\section*{Question: does a 64-layer string have 64 times the threshold noise of one cell?}

I am modelling the read of a vertical NAND string with a polysilicon channel and 64 layers, one cell per layer. I treat every cell as a transistor in the linear region, all with the same gain. The selected cell is read at an overdrive (gate voltage minus threshold voltage) of 0.5 V. The other 63 cells are held on as pass cells, at an overdrive of 4 V. The threshold of each cell fluctuates independently of the others, with the same spectral density $S$.

The cells are identical, they are in series, and they carry the same current. In my model the pass cells also make up 88.7\,\% of the string resistance. So when I refer the noise of the whole string to the selected gate, should I not get $64\,S$? If not, what weight does a pass cell get, and how far off am I?

\section*{Answer}

No. With your numbers the noise referred to the selected gate is $1.015\,S$. A pass cell enters with the fourth power of the ratio of the selected overdrive to the pass overdrive. Below I fix the model, write out the wrong argument that leads to $64\,S$, and then find and repair the line at which it fails.

\subsection*{Model and conventions}

Number the cells $i=1,\dots,N$ from the grounded source line to the bit line, which is held at a fixed voltage $V_B>0$. The selected cell has the index $s$. Cell $i$ has the gate voltage $V_{G,i}$ and the threshold $V_{T,i}+x_i(t)$, where $V_{T,i}$ is the mean and $x_i$ the fluctuation. Its mean overdrive is $V_i=V_{G,i}-V_{T,i}$. This equals $V_s$ for the selected cell and $V_p$ for each of the $N-1$ pass cells, with $0<V_s\le V_p$. Write
\begin{equation}
r=\frac{V_s}{V_p}. \tag{1}
\end{equation}
The premises are these.

\begin{enumerate}
\item The bit-line voltage is small, $V_B\ll V_s$, so that each cell is a resistor of conductance $K(V_i-x_i)$. The gain $K$ is a constant, the same for all cells.
\item Each gate acts on its own cell and on no other. The applied voltages are free of noise, and the string contains no resistance besides that of the cells.
\item The $x_i$ are stationary, have zero mean and are mutually independent. Each has the one-sided spectral density $S(f)$, whether its cell is selected or passing.
\item The fluctuations are small, $|x_i|\ll V_i$, and are kept to first order. They are slow enough for the current to follow them instantaneously.
\end{enumerate}

The noise referred to the selected gate is defined as
\begin{equation}
S_{\mathrm{in}}=\frac{S_I}{g_m^2},\qquad g_m=\frac{\partial I}{\partial V_{G,s}}, \tag{2}
\end{equation}
where $S_I$ is the spectral density of the string current $I$. The derivative is taken at fixed bit-line and pass voltages. Thus $S_{\mathrm{in}}$ is the noise that one would have to apply to the selected gate of a quiet string to get the same current noise.

\subsection*{The wrong attempt}

\textbf{This attempt is wrong. One of its four lines is false, and so is its result.}

The resistances $R_i=1/(KV_i)$ add, so the mean resistance and current are
\begin{equation}
R=\frac{1}{KV_s}+\frac{N-1}{KV_p}=\frac{1+(N-1)r}{KV_s},\qquad I=\frac{V_B}{R}. \tag{W1}
\end{equation}
Differentiating with respect to the selected gate voltage gives the transconductance of the string,
\begin{equation}
g_m=\frac{V_B}{R^2}\,\frac{1}{KV_s^2}=\frac{I}{V_s\,[1+(N-1)r]}. \tag{W2}
\end{equation}
Raising the threshold of the selected cell by $x_s$ acts like lowering its gate voltage by $x_s$, so it changes the current by $-g_mx_s$. The attempt now argues that the cells are identical and carry the same current, so that each of them must act on the current in the same way:
\begin{equation}
\delta I=-g_m\sum_{i=1}^{N}x_i\qquad\text{(wrong)}. \tag{W3}
\end{equation}
The spectral densities of independent terms add, so that $S_I=Ng_m^2S$ and
\begin{equation}
S_{\mathrm{in}}=NS\qquad\text{(wrong)}. \tag{W4}
\end{equation}
For your string this wrong result is $64\,S$, which corresponds to an rms fluctuation 8 times that of a single cell.

\subsection*{The symptom}

The pass overdrive has dropped out of (W4). To see that it cannot do so, write the instantaneous current in the model and let $V_p$ grow while the fluctuations stay as they are:
\begin{equation}
I(t)=\frac{KV_B}{\dfrac{1}{V_s-x_s}+\displaystyle\sum_{j\ne s}\frac{1}{V_p-x_j}}
\;\longrightarrow\;KV_B\,(V_s-x_s)\qquad(V_p\to\infty). \tag{3}
\end{equation}
In this limit the pass cells have become wires, and their thresholds have disappeared from the current. What remains is a single transistor, for which $S_{\mathrm{in}}=S$. Equation (W4) still gives $NS$: it assigns $N-1$ shares of noise to elements that have no effect on the current.

A second test works at your own bias, without a limit. Raise every threshold by the same fraction $\eta$ of that cell's overdrive, $x_i=\eta V_i$. Every conductance is then multiplied by $1-\eta$, and so is the conductance of the string. Hence
\begin{equation}
\frac{\delta I}{I}=-\eta. \tag{4}
\end{equation}
Putting the same shifts into (W3), with $g_m$ from (W2), gives instead
\begin{equation}
\frac{\delta I}{I}=-\eta\,\frac{g_m\,[V_s+(N-1)V_p]}{I}
=-\eta\,\frac{1+(N-1)/r}{1+(N-1)r}\qquad\text{(wrong)}. \tag{5}
\end{equation}
With $N=64$ and $r=0.125$, the fraction multiplying $-\eta$ is 56.9. The attempt therefore claims that lowering every conductance by 1\,\% lowers the current by 56.9\,\%, whereas (4) says that it falls by 1\,\%.

Equations (4) and (5) agree for $N=1$ and for $r=1$. Checking the attempt on a single cell, or on a string with equal overdrives, would therefore not reveal the mistake.

\subsection*{The faulty line}

The second test uses no statistics, so the fault lies ahead of the addition of spectral densities. Line (W1) is the rule for resistors in series, and (W2) is its derivative. \textbf{The faulty line is (W3), which gives each pass cell the same weight as the selected cell.} The quantity $g_m$ is a derivative with respect to one particular gate. Identical cells have the same dependence of resistance on overdrive, but the selected cell and the pass cells sit at different points on that curve, where its slopes differ.

The missing factor can be found from the circuit in two steps. First, equal currents do not mean equal voltages. The drop across cell $i$ is
\begin{equation}
v_i=IR_i=\frac{I}{KV_i}. \tag{6}
\end{equation}
At a fixed drop, a threshold shift $x_i$ changes the current of that cell by $-Kv_ix_i$. To first order, the fluctuating cell is thus a quiet resistor $R_i$ with a current source of this strength in parallel. A pass cell has $r$ times the drop of the selected cell, so for the same threshold shift its source is $r$ times as strong.

Second, the source current divides between the cell's own resistance $R_i$ and the rest of the string, of resistance $R-R_i$. The fixed bit-line supply is a short circuit for fluctuations, so the fraction that flows through the outer circuit is $R_i/R$. For a pass cell this fraction is again $r$ times that for the selected cell. The two steps together give the current change due to cell $i$:
\begin{equation}
\delta I_i=-Kv_ix_i\,\frac{R_i}{R}=-\frac{I}{KR}\,\frac{x_i}{V_i^2}. \tag{7}
\end{equation}
A pass cell therefore has the weight $r^2$ in amplitude, where (W3) gave it the weight 1.

\subsection*{The mended derivation}

The same weight follows directly from the resistance of one cell, which obeys the identity
\begin{equation}
\frac{1}{K(V_i-x_i)}=\frac{1}{KV_i}+\frac{x_i}{KV_i^2}+\frac{x_i^2}{KV_i^2\,(V_i-x_i)}. \tag{8}
\end{equation}
The last term is $x_i/(V_i-x_i)$ times the one before it and is dropped under premise 4. Summing over the string gives
\begin{equation}
\delta R=\frac{x_s}{KV_s^2}+\frac{1}{KV_p^2}\sum_{j\ne s}x_j
=\frac{1}{KV_s^2}\Bigl(x_s+r^2\sum_{j\ne s}x_j\Bigr). \tag{9}
\end{equation}
At fixed bit-line voltage, $\delta I=-(V_B/R^2)\,\delta R$. The resulting prefactor is the $g_m$ of (W2), so the line that replaces (W3) is
\begin{equation}
\delta I=-g_m\,x_{\mathrm{eq}},\qquad
x_{\mathrm{eq}}=\sum_{i=1}^{N}w_ix_i,\qquad
w_s=1,\quad w_j=r^2\ \ (j\ne s). \tag{10}
\end{equation}
Here $x_{\mathrm{eq}}$ is the shift of the selected threshold that would, by itself, produce the same current change. By (2), its spectral density is $S_{\mathrm{in}}$.

Let $C(\tau)$ be the autocorrelation function common to all the $x_i$. Independence and zero means remove the cross terms from the autocorrelation of the sum:
\begin{equation}
\langle x_{\mathrm{eq}}(t)\,x_{\mathrm{eq}}(t+\tau)\rangle
=\sum_{i,j}w_iw_j\,\langle x_i(t)\,x_j(t+\tau)\rangle
=C(\tau)\sum_i w_i^2. \tag{11}
\end{equation}
By the Wiener--Khinchin theorem for stationary processes, the spectral density is multiplied by the same sum of squared weights. Under premises 1 to 4, the result is
\begin{equation}
\boxed{\,S_{\mathrm{in}}=S\left[1+(N-1)\left(\frac{V_s}{V_p}\right)^{4}\right]\,} \tag{12}
\end{equation}
Two powers of $V_s/V_p$ come from the slope of the resistance, and squaring the amplitude doubles them to four.

Both symptoms are now gone. For $V_p\to\infty$, equation (12) tends to $S$, as (3) requires. For the shifts $x_i=\eta V_i$, equations (10) and (W2) give
\begin{equation}
\delta I=-g_m\eta\,[V_s+(N-1)r^2V_p]=-g_m\eta\,V_s\,[1+(N-1)r]=-\eta I, \tag{13}
\end{equation}
which is (4). For $V_p=V_s$, equation (12) reduces to $NS$. The wrong attempt has thus solved a different problem, that of a string in which all cells have the same overdrive.

The quantity $x_{\mathrm{eq}}$ is also the fluctuation of the threshold that a read would report. Define the read threshold $V_{\mathrm{read}}$ as the selected gate voltage at which the current takes its operating value $V_B/R$, with $R$ the fixed number in (W1). Solving the series relation for that gate voltage gives
\begin{equation}
V_{\mathrm{read}}=V_{T,s}+x_s+\Bigl[KR-\sum_{j\ne s}\frac{1}{V_p-x_j}\Bigr]^{-1}. \tag{14}
\end{equation}
With all fluctuations set to zero, the bracket equals $1/V_s$. The derivative of $V_{\mathrm{read}}$ at that point is 1 with respect to $x_s$ and $V_s^2/V_p^2$ with respect to each $x_j$. These are the weights of (10), so $\delta V_{\mathrm{read}}=x_{\mathrm{eq}}$ to first order.

\subsection*{The size of the error in your string}

With $V_s=0.5$ V and $V_p=4$ V, a pass cell has the weight $1/64$ in amplitude and $1/4096$ in spectral density. All 63 pass cells together add $0.0154\,S$, where the wrong attempt had them add $63\,S$. Their contribution was overstated by the factor 4096. The total was overstated by the factor
\begin{equation}
\frac{S_{\mathrm{in}}^{\mathrm{wrong}}}{S_{\mathrm{in}}}=\frac{N}{1+(N-1)r^4}=63.0, \tag{15}
\end{equation}
which is 18.0 dB in noise power, or a factor of 7.94 in rms voltage.

The bracket in (12) does not depend on frequency, so it also multiplies the variance in any measurement band. Assume, as a model parameter, an rms threshold fluctuation of $\sigma=2$ mV per cell in that band. The pass cells of the model then contribute $\sigma r^2\sqrt{N-1}=0.248$ mV. This adds in quadrature to the selected cell's share, for a total of 2.015 mV, which is 0.77\,\% above the value for the selected cell alone. The wrong attempt predicts 16 mV.

Your figure for the resistance is right, but resistance and noise are divided among the cells by different powers of $r$. From (W1) and (12), the shares of the pass cells are
\begin{equation}
p_R=\frac{(N-1)r}{1+(N-1)r},\qquad
p_S=\frac{(N-1)r^4}{1+(N-1)r^4}. \tag{16}
\end{equation}
In your string they hold 88.7\,\% of the resistance and produce 1.51\,\% of the noise power. The wrong attempt attributes 98.4\,\% of the noise power to them, so it also names the wrong cells as the main source.

The table evaluates (12), (15) and (16) for several pass overdrives, keeping $N=64$ and $V_s=0.5$ V. The last column is the square root of the ratio in (15).

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_p$ (V) & $p_R$ (\%) & $p_S$ (\%) & $S_{\mathrm{in}}/S$ & wrong rms / correct rms \\
\hline
0.5 & 98.4 & 98.4 & 64.00 & 1.000 \\
1.0 & 96.9 & 79.7 & 4.938 & 3.600 \\
2.0 & 94.0 & 19.7 & 1.246 & 7.167 \\
4.0 & 88.7 & 1.5 & 1.015 & 7.939 \\
8.0 & 79.7 & 0.1 & 1.001 & 7.996 \\
\hline
\end{tabular}
\end{center}

The pass cells together match the selected cell when $(N-1)r^4=1$. With 64 layers, this requires lowering the pass overdrive to $V_s(N-1)^{1/4}=1.41$ V. With your overdrives, it requires 4096 pass cells.

The pass overdrive $V_p$ is varied in the figure, which shows $S_{\mathrm{in}}/S$ from (12) and the part $(N-1)r^4$ due to the pass cells, at fixed $N=64$ and $V_s=0.5$ V. The correct result meets the wrong value $NS$ only at $V_p=V_s$. The part due to the pass cells falls as $V_p^{-4}$ and drops below that of the selected cell at 1.41 V, so that at your 4 V the whole string is barely noisier than one cell.

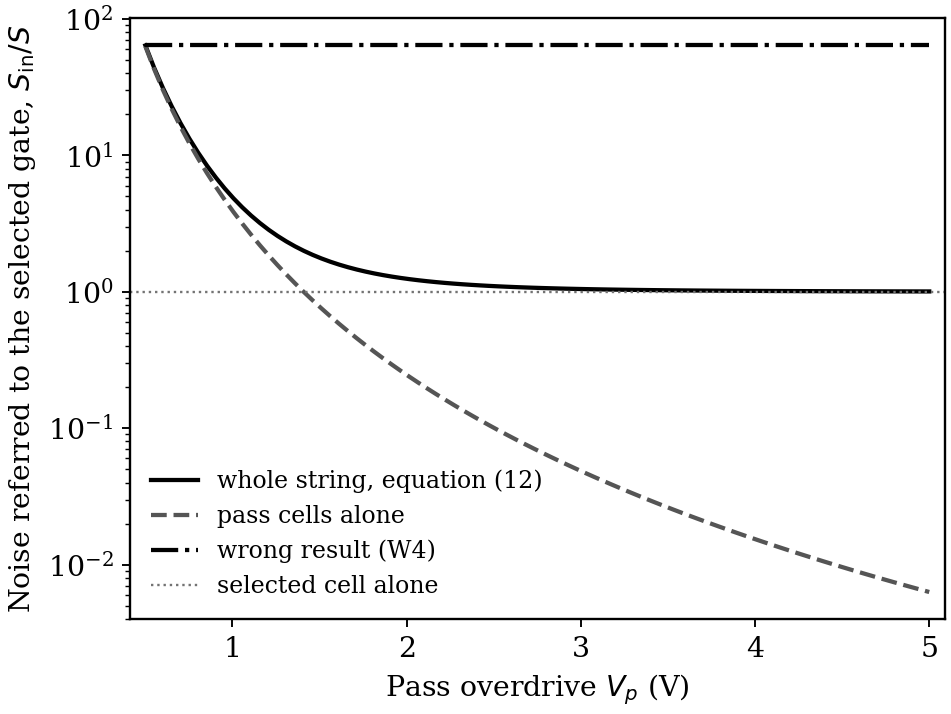

\subsection*{Correlations do not restore the wrong answer in your string}

Drop the independence in premise 3, and let the jointly stationary fluctuations have cross-spectral densities $S_{ij}$, with $S_{ii}=S$. The weights in (10) are unchanged, because their derivation used no statistics. The Cauchy--Schwarz inequality gives $|S_{ij}|\le S$, and the weights are positive, so
\begin{equation}
S_{\mathrm{in}}=\sum_{i,j}w_iw_jS_{ij}\le S\Bigl(\sum_iw_i\Bigr)^2=S\,[1+(N-1)r^2]^2. \tag{17}
\end{equation}
Equality holds when all thresholds move together. For your string the upper bound is $3.94\,S$, still below the wrong result by a factor of 16.3.

\subsection*{Nor does a finite bit-line voltage in the linear region, at your overdrives}

Restore independence, and replace premise 1 by the gradual-channel square law, with thresholds that do not depend on the channel potential. Take $0<V_B<V_s$, which keeps every cell in the linear region. Let $u_i$ be the potential of the node above cell $i$, rising from $u_0=0$ to $u_N=V_B$. With the drop $v_i=u_i-u_{i-1}$ and the midpoint $\bar u_i=(u_i+u_{i-1})/2$, the current is
\begin{equation}
I=\frac K2\left[(V_i-u_{i-1})^2-(V_i-u_i)^2\right]=K\,(V_i-\bar u_i)\,v_i. \tag{18}
\end{equation}
As in (14), hold $I$ and $V_B$ fixed and let the selected gate compensate for the threshold shifts. Varying (18) gives
\begin{equation}
(V_i-u_i)\,\delta u_i-(V_i-u_{i-1})\,\delta u_{i-1}=-v_i\,\delta V_i, \tag{19}
\end{equation}
where $\delta V_j=-x_j$ for a pass cell and $\delta V_s=\delta V_{\mathrm{read}}-x_s$ for the selected cell.

Call the potentials at the two ends of the selected cell $a=u_{s-1}$ and $b=u_s$. Summed over the pass cells on either side, the left side of (19) telescopes. Since $\delta u_0=\delta u_N=0$,
\begin{equation}
(V_p-a)\,\delta a=\sum_{j<s}v_jx_j,\qquad
(V_p-b)\,\delta b=-\sum_{j>s}v_jx_j. \tag{20}
\end{equation}
Insert these into (19) for $i=s$, and take the ratio of the drops from (18). The result is $\delta V_{\mathrm{read}}=x_s+\sum_{j\ne s}w_jx_j$ with
\begin{equation}
w_j=\frac{v_j}{v_s}\,\frac{V_s-c_j}{V_p-c_j}
=\frac{(V_s-\bar u_s)(V_s-c_j)}{(V_p-\bar u_j)(V_p-c_j)}, \tag{21}
\end{equation}
where $c_j=a$ for $j<s$ and $c_j=b$ for $j>s$. For $V_B\to0$ these weights return to $r^2$.

Every channel potential in (21) lies between 0 and $V_B$. Each factor in the numerator therefore lies between $V_s-V_B$ and $V_s$, and each factor in the denominator between $V_p-V_B$ and $V_p$. For any position of the selected cell in the string,
\begin{equation}
1+(N-1)\left(\frac{V_s-V_B}{V_p}\right)^4\le\frac{S_{\mathrm{in}}}{S}\le1+(N-1)\left(\frac{V_s}{V_p-V_B}\right)^4. \tag{22}
\end{equation}
For an assumed bit-line voltage of 50 mV, the model gives $S_{\mathrm{in}}$ between $1.010\,S$ and $1.016\,S$. Giving the pass cells the same weight as the selected cell then overstates the noise power by a factor between 63.0 and 63.4.